## Appendix: Hardness and series resistance from a plastic metal joint

### Model

A lapped metal lid is pressed onto a metal heat sink in vacuum. Both metals are model materials, with assumed thermal conductivities $k_1$ = 400 W/(m K) and $k_2$ = 200 W/(m K), taken as free of error. Heat crosses the joint through the contact spots alone. The combined height of the two surfaces is a stationary, isotropic Gaussian field with standard deviation $\sigma$ and mean absolute slope $m$ along any line. The mean planes lie $L\sigma$ apart, and a spot forms wherever the combined height exceeds $L\sigma$.

On first loading the softer metal flows at the contact pressure $H$, so a nominal pressure $P$ requires the real contact fraction

$$x=\frac PH=\frac12\,\mathrm{erfc}\frac{L}{\sqrt2}.$$

Height and slope at a point of such a field are independent. A line therefore enters spots at the rate $\tfrac12 m\,\varphi(L)/\sigma$ per unit length, where $\varphi(L)=e^{-L^2/2}/\sqrt{2\pi}$. If the spots are discs of radii $a_i$ on a nominal area $A$, the same rate is $\sum 2a_i/A$. Hence

$$\frac1A\sum_i 2a_i=\frac{m}{\sigma}\,\frac{e^{-L^2/2}}{2\sqrt{2\pi}} .$$

An isothermal disc between two half-spaces has the resistance $1/(4k_1a)+1/(4k_2a)=1/(2k_sa)$, with $k_s=2k_1k_2/(k_1+k_2)$. Let each disc feed a cylinder of radius $b$, with the same ratio $a/b$ for all discs. Then $a/b=\sqrt x$. The model multiplies each resistance by the constriction factor $\psi=(1-\sqrt x)^{3/2}$. Adding the parallel conductances gives

$$h=C\,g(x),\qquad C=\frac{k_sm}{\sigma},\qquad g=\frac{e^{-L^2/2}}{2\sqrt{2\pi}\,\psi}.$$

### Data

The following values are made for this exercise and rounded as readings are. Profiles give $\sigma$ = 0.80 µm with a relative standard uncertainty of 3 %, and $m$ = 0.10 with 5 %. The resistance per area between two temperature sensors is $R_i=R_0+1/h(P_i)$, where $R_0$ belongs to the metal and does not depend on pressure.

| Reading | $P$ (MPa) | $R$ (mm² K/W) |
|---|---|---|
| 1 | 0.3 | 92.9 |
| 2 | 1.2 | 46.9 |
| 3 | 0.6 | 62.8 |

Each resistance has a standard uncertainty $u_R$ = 0.4 mm² K/W, rounding included. All errors are independent, and the pressures are taken as exact. Readings 1 and 2 determine $H$ and $R_0$; reading 3 is kept for a check.

### Inversion

Write $r_i=1/h(P_i)$. The difference $D=R_1-R_2=r_1-r_2$ is free of $R_0$. A trial value of $L_1$ fixes $x_1$, $x_2=(P_2/P_1)x_1$, $r_1$ and $r_2=r_1-D$. The conductance formula then gives

$$L_2=\sqrt{-2\ln\frac{2\sqrt{2\pi}\,(1-\sqrt{x_2})^{3/2}}{C\,r_2}},$$

and the condition $\tfrac12\mathrm{erfc}(L_2/\sqrt2)=x_2$ selects $L_1$.

To show that the solution is unique, define the logarithmic slope

$$s=\frac{d\ln g}{d\ln x}=\frac{Lx}{\varphi(L)}+\frac{3\sqrt x}{4(1-\sqrt x)} .$$

At fixed $C$, $\partial D/\partial\ln H=s_1r_1-s_2r_2\equiv B$. Here $s/g$ is the sum of $2\psi Lx/\varphi^2$ and $\tfrac32\sqrt{x(1-\sqrt x)}/\varphi$. Gordon's inequality, $\varphi/x<L+1/L$ for $L>0$, makes both terms increase with $L$ for $L\ge1$. Since $P_1<P_2$ implies $L_1>L_2$, $B$ is positive and at most one $H$ with $L_2\ge1$ fits $D$.

The root is $L_1$ = 3.482, with $L_2$ = 3.092. It gives

- $H=P_1/x_1$ = 1.21 GPa;
- $R_0=R_1-r_1$ = 29.8 mm² K/W;
- $h(P_1)$ = 1.59 W/(cm² K).

For reading 3 these parameters predict 62.6 mm² K/W, which differs from the datum by less than $u_R$.

This check with reading 3 is shown on the curve $R_0+1/h(P)$, plotted against pressure with $H$ = 1.21 GPa, $R_0$ = 29.8 mm² K/W, and the given $\sigma$ and $m$ held fixed. The curve passes through readings 1 and 2 by construction and close to reading 3, which was not used to determine it. With rising pressure it falls towards the level $R_0$ of the metal.

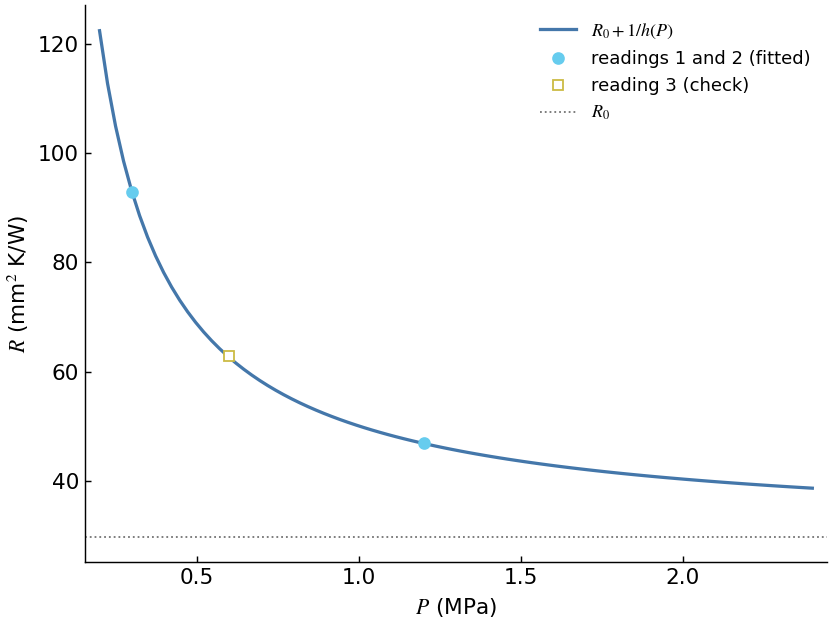

Replacing $g$ by the power law $\tfrac54x^{19/20}$ gives the closed form

$$H\approx P_1\left[\frac{5CD/4}{1-(P_1/P_2)^{19/20}}\right]^{20/19},$$

or 1.19 GPa, which differs from the full solution by 1.4 %.

### Propagation of errors

To first order,

$$\delta R_i=\delta R_0+r_i\,(s_i\,\delta\ln H-\delta\ln C).$$

Subtracting the two equations, and then substituting back, yields

$$\delta\ln H=\frac{\delta R_1-\delta R_2+D\,\delta\ln C}{B},$$

$$\delta R_0=\frac{-s_2r_2\,\delta R_1+s_1r_1\,\delta R_2+r_1r_2(s_1-s_2)\,\delta\ln C}{B}.$$

With $u_C^2=(u_m/m)^2+(u_\sigma/\sigma)^2$, the standard uncertainties are

$$\frac{u_H}{H}=\frac{\sqrt{2u_R^2+D^2u_C^2}}{B},$$

$$u_{R_0}=\frac{\sqrt{(s_1^2r_1^2+s_2^2r_2^2)\,u_R^2+r_1^2r_2^2(s_1-s_2)^2u_C^2}}{B}.$$

The slopes are $s_1$ = 0.9444 and $s_2$ = 0.9423, and $B$ = 43.5 mm² K/W. The inferred parameters are therefore

$H$ = (1.21 ± 0.08) GPa,

$R_0$ = (29.8 ± 0.6) mm² K/W.

The roughness data contribute more to $u_H$ than the resistance readings do. For $u_{R_0}$ the order is reversed, because the factor $s_1-s_2$ suppresses the error in $C$. Both results belong to the model metals with the assumed conductivities.